# Defect equilibrium in tracer self-diffusion: the first correction

## The result and the assumption

For intrinsic silicon with its point defects at equilibrium, the tracer self-diffusion coefficient is

$$D_{\rm SD}=\frac{f_I C_I^* D_I+f_V C_V^* D_V}{N_s}=\sum_X f_X c_X^* D_X . \tag{1}$$

Here $X$ runs over self-interstitials $I$ and vacancies $V$. The defect has equilibrium number density $C_X^*$, diffusivity $D_X$ and correlation factor $f_X$. The density of lattice sites is $N_s$, and $c_X^*=C_X^*/N_s$. The substitution

$$C_X^*\to\kappa C_X^*,\qquad D_X\to D_X/\kappa \tag{2}$$

leaves (1) unchanged for any $\kappa>0$. A measured $D_{\rm SD}$ therefore fixes a weighted sum of the transport products $C_X^*D_X$ and does not separate a concentration from a diffusivity.

The assumption I examine is that the actual densities $C_X$ equal $C_X^*$ throughout the sample from the first moment of the anneal. I replace it by a sample that starts with other densities and has to exchange defects with its surfaces. I want the resulting shift in the diffusivity read from a $^{31}$Si profile near 1300 °C, and the behaviour of that shift under (2).

## Where equilibrium enters

I keep the following premises throughout.

- Atoms move by means of interstitials and vacancies, which are dilute and migrate independently. There is no direct exchange of lattice atoms.
- The temperature is uniform and the Fermi level is intrinsic, so each species has one constant $D_X$ and one constant $f_X$.
- The tracer jumps like a host atom. Its decay multiplies the profile by the same factor at every depth, which I divide out, and the decay products are too dilute to move the Fermi level.
- Profiles vary slowly over the distance that an atom travels in one encounter with a defect, so a local continuum description applies.

In a time $t$ covering many jumps, one defect acquires a mean square displacement $6D_Xt$ and displaces atoms along its path. I define $f_X$ by setting the mean sum of the squared net displacements of those atoms equal to $6f_XD_Xt$. This convention includes the correlation between successive jumps of an atom and any difference between the step of the defect and the steps of the atoms it moves. As a property of a single defect, $f_X$ is independent of concentration.

A unit volume holds $C_X$ defects of each kind and, to leading order, $N_s$ atoms. Displacements caused by different defects are uncorrelated, so their squares add. Equating the mean square displacement per atom to $6Dt$ gives

$$D=\frac{1}{N_s}\sum_X f_XD_XC_X . \tag{3}$$

Equilibrium enters in the step from (3) to (1), where $C_X$ is replaced by $C_X^*$. Without that step I have

$$D(x,t)=D_{\rm SD}\Big[1+\sum_X p_X\Big(\frac{C_X(x,t)}{C_X^*}-1\Big)\Big],\qquad p_X=\frac{f_Xc_X^*D_X}{D_{\rm SD}}, \tag{4}$$

where $x$ is depth and the equilibrium shares satisfy $p_I+p_V=1$.

## The tracer equation out of equilibrium

Defect gradients also carry a net flux of silicon atoms, $J=J_I-J_V$, where $J_X$ is the defect flux along the lattice coordinate $z$. Let $N=N_s+C_I-C_V$ be the atom density and $u$ the fraction of atoms that are tracer. A uniform $u$ is carried along with $J$, and a gradient of $u$ adds diffusion, so the tracer flux is $uJ-ND\,\partial_zu$. Conservation of tracer and of all atoms then gives

$$N\,\partial_tu+J\,\partial_zu=\partial_z(ND\,\partial_zu).$$

I measure depth by the number of atoms between a plane and the surface $z_s(t)$:

$$x=\frac{1}{N_s}\int_{z_s(t)}^{z}N\,dz' .$$

I assume that no atoms cross the surface during the anneal. A plane of fixed $x$ then moves with velocity $J/N$, which removes the drift term and leaves $\partial_tu=\partial_x[(N/N_s)^2D\,\partial_xu]$. The factor $(N/N_s)^2$ differs from 1 at order $c_X^*$. I drop terms of that order and keep those of order $\sqrt{c_X^*}$, so that

$$\partial_tu=\partial_x\big[D(x,t)\,\partial_xu\big]. \tag{5}$$

The tracer starts as a thin layer at $x=0$, and its flux through that plane vanishes.

For the defects I assume a sudden step to the anneal temperature at $t=0$, with uniform initial densities $(1+s_X)C_X^*$ and $|s_X|\le1$. The surfaces are ideal sources and sinks that hold $C_X=C_X^*$. The interior has no generation, recombination or trapping. To the same order in $c_X^*$,

$$\frac{C_X}{C_X^*}-1=s_Xh_X(x,t),\qquad \partial_th_X=D_X\,\partial_x^2h_X, \tag{6}$$

with $h_X=1$ initially and $h_X=0$ on each surface.

## A thick sample

In a half-space the solution of (6) is $h_X=\operatorname{erf}\big(x/2\sqrt{D_Xt}\big)$. I introduce the scaled depth and the ratio of tracer to defect diffusion lengths,

$$\eta=\frac{x}{2\sqrt{D_{\rm SD}t}},\qquad \epsilon_X=\sqrt{\frac{D_{\rm SD}}{D_X}}=\sqrt{\frac{f_Xc_X^*}{p_X}} .$$

Equation (4) becomes $D=D_{\rm SD}\,q(\eta)$, with

$$q(\eta)=1+\sum_Xp_Xs_X\operatorname{erf}(\epsilon_X\eta).$$

Since $D$ depends on depth and time through $\eta$, I try $u\propto t^{-1/2}g(\eta)$, which conserves the amount of tracer. Equation (5) reduces to $(qg')'=-2(\eta g)'$. The zero-flux condition sets the constant of integration to zero, so $qg'=-2\eta g$ and

$$g(\eta)=\exp\Big[-\int_0^\eta\frac{2y\,dy}{q(y)}\Big]. \tag{7}$$

For $q=1$ this is the Gaussian $e^{-\eta^2}$. In general the slope of $\ln u$ against $x^2$ is $-1/(4tD_{\rm SD}\,q)$, so the local slope measures the local diffusivity.

I now take $\epsilon_X\ll1$, meaning that the tracer stays in a layer much thinner than the one the defects have reached. Expanding the error function for $\epsilon_X\eta\ll1$ gives

$$q\simeq1+\beta\eta,\qquad \beta=\frac{2}{\sqrt\pi}\sum_Xp_Xs_X\epsilon_X ,$$

and, to first order in $\beta$,

$$g\simeq e^{-\eta^2}\Big(1+\tfrac23\beta\eta^3\Big). \tag{8}$$

I define the apparent diffusivity by the second moment of the profile, $D_{\rm app}=\langle x^2\rangle/2t$, and its relative shift by $\delta=D_{\rm app}/D_{\rm SD}-1$. The integrals of $\eta^ne^{-\eta^2}$ over the positive axis are $\sqrt\pi/2$, $\sqrt\pi/4$, $1/2$ and $1$ for $n=0,2,3,5$. Hence

$$\frac{D_{\rm app}}{D_{\rm SD}}=2\langle\eta^2\rangle\simeq2\,\frac{\sqrt\pi/4+2\beta/3}{\sqrt\pi/2+\beta/3}\simeq1+\frac{2\beta}{\sqrt\pi}.$$

Using $p_X\epsilon_X=\sqrt{p_Xf_Xc_X^*}$, I obtain the first correction for a thick sample:

$$\boxed{\;\delta_\infty=\frac4\pi\sum_Xs_X\sqrt{p_Xf_Xc_X^*}\;} \tag{9}$$

An initial deficit of defects lowers the apparent diffusivity. The shift is independent of anneal time, because the tracer and defect lengths both grow as $\sqrt t$, so repeating the anneal for a different time does not reveal it. It appears instead as a curvature of $\ln u$ against $x^2$.

Under (2) the shares $p_X$ stay fixed, and at fixed $s_X$ the shift grows as $\sqrt\kappa$. The first correction thus depends on the concentrations separately from the transport products. Since $|s_X|\le1$ and the shares sum to 1, the Cauchy–Schwarz inequality gives

$$|\delta_\infty|\le\frac4\pi\sqrt{f_Ic_I^*+f_Vc_V^*}. \tag{10}$$

## A plate of finite thickness

In a plate of thickness $L$ the back face also supplies or absorbs defects. I keep $\sqrt{D_{\rm SD}t}\ll L$, so that the tracer still sees a half-space. Multiplying (5) by $x^2$ and integrating by parts gives

$$\frac{d\langle x^2\rangle}{dt}=2\int_0^\infty D(x,t)\,w\,dx,\qquad w=-\frac{x\,\partial_xu}{\int_0^\infty u\,dx}.$$

The weight $w$ integrates to 1 for any profile that decays sufficiently fast, so the constant part of $D$ contributes $2D_{\rm SD}$. In the remaining part, to first order, I evaluate $w$ with the unperturbed Gaussian and write $h_X\simeq G_X(t)\,x$, where $G_X$ is the gradient of $h_X$ at the front face. With $\int_0^\infty xw\,dx=2\langle x\rangle=4\sqrt{D_{\rm SD}t/\pi}$, the shift is

$$\delta=\sum_Xp_Xs_X\,\frac4t\int_0^tG_X(t')\sqrt{\frac{D_{\rm SD}t'}{\pi}}\,dt' . \tag{11}$$

The half-space gradient is $G_X=1/\sqrt{\pi D_Xt'}$, and inserting it recovers (9) by a second route.

For the plate, the Fourier solution of (6) and its gradient are

$$h_X=\frac4\pi\sum_{n\ \rm odd}\frac{\sin(n\pi x/L)}{n}\,e^{-n^2t/\tau_X},\qquad G_X=\frac4L\sum_{n\ \rm odd}e^{-n^2t/\tau_X},$$

with positive $n$ and relaxation time $\tau_X=L^2/(\pi^2D_X)$. Integrating (11) term by term gives

$$\delta_L=\frac4\pi\sum_Xs_X\sqrt{p_Xf_Xc_X^*}\;\Phi(t/\tau_X),\qquad \Phi(\theta)=\frac{4}{\sqrt\pi\,\theta}\sum_{n\ \rm odd}\frac{\gamma(3/2,n^2\theta)}{n^3}, \tag{12}$$

where $\gamma(3/2,a)=\int_0^a\sqrt y\,e^{-y}dy$ is the lower incomplete gamma function.

By the maximum principle for the diffusion equation, $h_X$ in the plate lies between zero and its half-space value. Both vanish at $x=0$, so their gradients there are ordered in the same way. Hence $0\le\Phi\le1$, and the bound (10) also holds for $\delta_L$.

For $\theta\gg1$ each gamma function tends to $\sqrt\pi/2$. The sum of $n^{-3}$ over odd $n$ is $7\zeta(3)/8$, with $\zeta$ the Riemann zeta function, so $\Phi\simeq7\zeta(3)/(4\theta)$. Once $t$ is long compared with both relaxation times, the correction is therefore a fixed time lag:

$$\langle x^2\rangle\simeq2D_{\rm SD}(t-t_0),\qquad t_0=-\frac{7\zeta(3)}{\pi}\sum_Xs_Xp_X\epsilon_X\tau_X . \tag{13}$$

Each relaxation time enters with the small factor $\epsilon_X$, because the tracer lies close to a surface that holds the defects at equilibrium.

## Size of the correction at 1300 °C

I take an anneal of 3600 s and a plate 1 mm thick. For the crystal I use a model of silicon with an assumed site density of 5 × 10²² cm⁻³ and the assumed round defect parameters below. The temperature enters through these parameters, and all the resulting numbers belong to the model.

| Assumed parameter | Interstitial | Vacancy |
|---|---|---|
| $C_X^*$ (cm⁻³) | 2 × 10¹⁴ | 4 × 10¹⁴ |
| $D_X$ (cm²/s) | 10⁻⁴ | 2 × 10⁻⁵ |
| $f_X$ | 0.7 | 0.5 |
| $s_X$ | −1 | −1 |

These values of $s_X$ describe a crystal that starts with no free defects, the largest possible deficit. Equation (1) gives $D_{\rm SD}$ = 3.6 × 10⁻¹³ cm²/s, and the tracer length $2\sqrt{D_{\rm SD}t}$ is 720 nm. The quantities entering (9) and (12) follow.

| Derived quantity | Interstitial | Vacancy |
|---|---|---|
| Share $p_X$ | 0.778 | 0.222 |
| Length $2\sqrt{D_Xt}$ (mm) | 12 | 5.37 |
| Length ratio $\epsilon_X$ | 6.00 × 10⁻⁵ | 1.34 × 10⁻⁴ |
| Contribution to $\delta_\infty$ | −5.94 × 10⁻⁵ | −3.80 × 10⁻⁵ |
| Plate relaxation time $\tau_X$ (s) | 10.1 | 50.7 |
| Plate factor $\Phi$ | 0.00592 | 0.0296 |
| Contribution to $\delta_L$ | −3.52 × 10⁻⁷ | −1.12 × 10⁻⁶ |

For a sample much thicker than both defect lengths, $\delta_\infty$ = −9.74 × 10⁻⁵, and the bound (10) on its magnitude is 1.05 × 10⁻⁴. The diffusivity read from the local slope changes by the fraction $3\beta$ = −2.59 × 10⁻⁴ between the surface and $\eta=3$.

The plate is thinner than both defect lengths, and its shift is $\delta_L$ = −1.48 × 10⁻⁶, equivalent to a lag $t_0$ of 0.00531 s. The vacancies supply the larger part of this shift although they carry the smaller share of the diffusion, because they relax more slowly. The factor $(N/N_s)^2$ dropped from (5) departs from 1 by at most about $2c_V^*$ = 1.6 × 10⁻⁸, which is smaller than either shift.

To see how well the correction separates concentration from diffusivity, I apply (2) to both species. Every row below has the same $D_{\rm SD}$.

| $\kappa$ | $C_I^*$ (cm⁻³) | $\delta_\infty$ | $\delta_L$ |
|---|---|---|---|
| 1 | 2 × 10¹⁴ | −9.74 × 10⁻⁵ | −1.48 × 10⁻⁶ |
| 100 | 2.00 × 10¹⁶ | −9.74 × 10⁻⁴ | −7.04 × 10⁻⁴ |
| 10000 | 2.00 × 10¹⁸ | −0.00974 | −0.00974 |

In the last row both defect lengths are shorter than the plate thickness, and the two geometries agree to the figures shown. For that row I also evaluate the second moment of (7) by quadrature, with $q=1+\beta\eta$ and no expansion in $\beta$. This gives a shift of −0.00970, against the first-order value −0.00974.

A shift of 1 % in a thick sample requires $\kappa$ = 1.1 × 10⁴, which means $C_I^*$ = 2.1 × 10¹⁸ cm⁻³ and $C_V^*$ = 4.2 × 10¹⁸ cm⁻³. For smaller $\kappa$, the first-order apparent diffusivity of the model agrees with (1) to within that tolerance in either geometry, so a measurement of that precision fixes the weighted sum of transport products and leaves $\kappa$ undetermined.

The factor $\kappa$ varies continuously in the plot, which shows the magnitudes of (9) and (12) at fixed $D_{\rm SD}$ and $s_X$ for the 3600 s anneal and the 1 mm plate. The thick-sample shift grows as $\sqrt\kappa$ throughout, while the plate shift starts far below it and grows as $\kappa^{3/2}$ as long as the time lag (13) applies. The curves merge once both relaxation times exceed the anneal time, so they reach the 1 % tolerance together, at $\kappa$ = 1.1 × 10⁴.

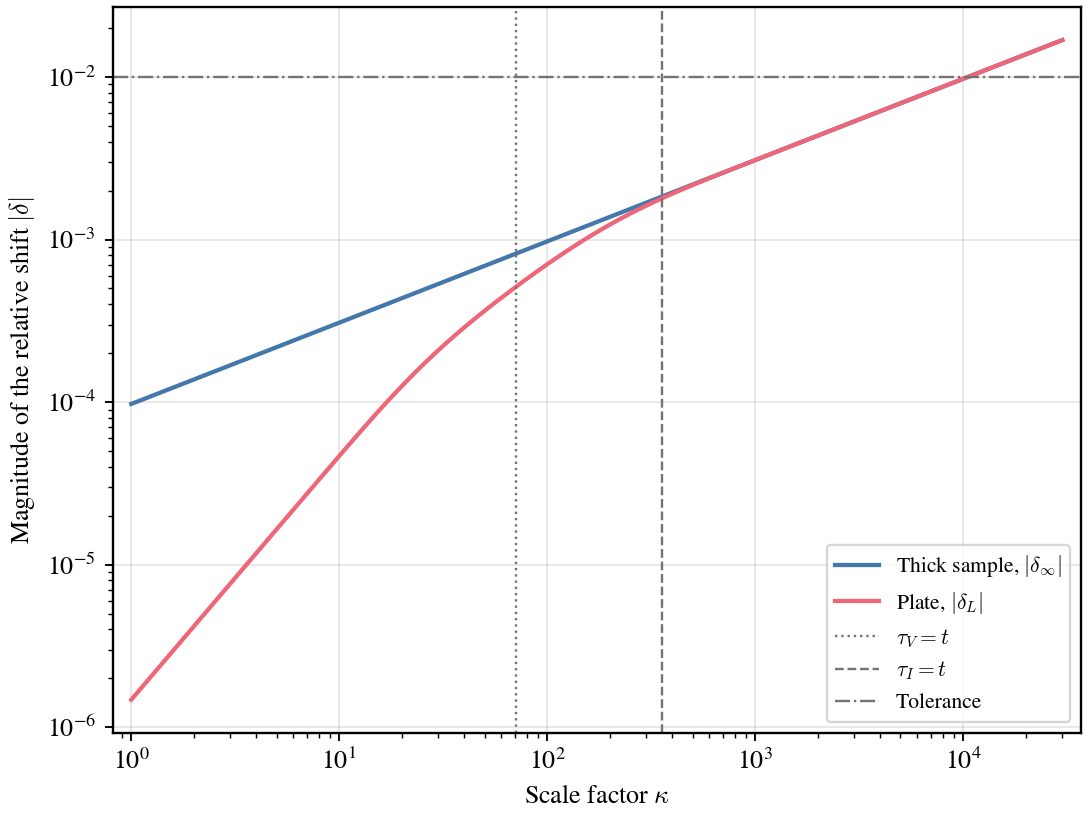

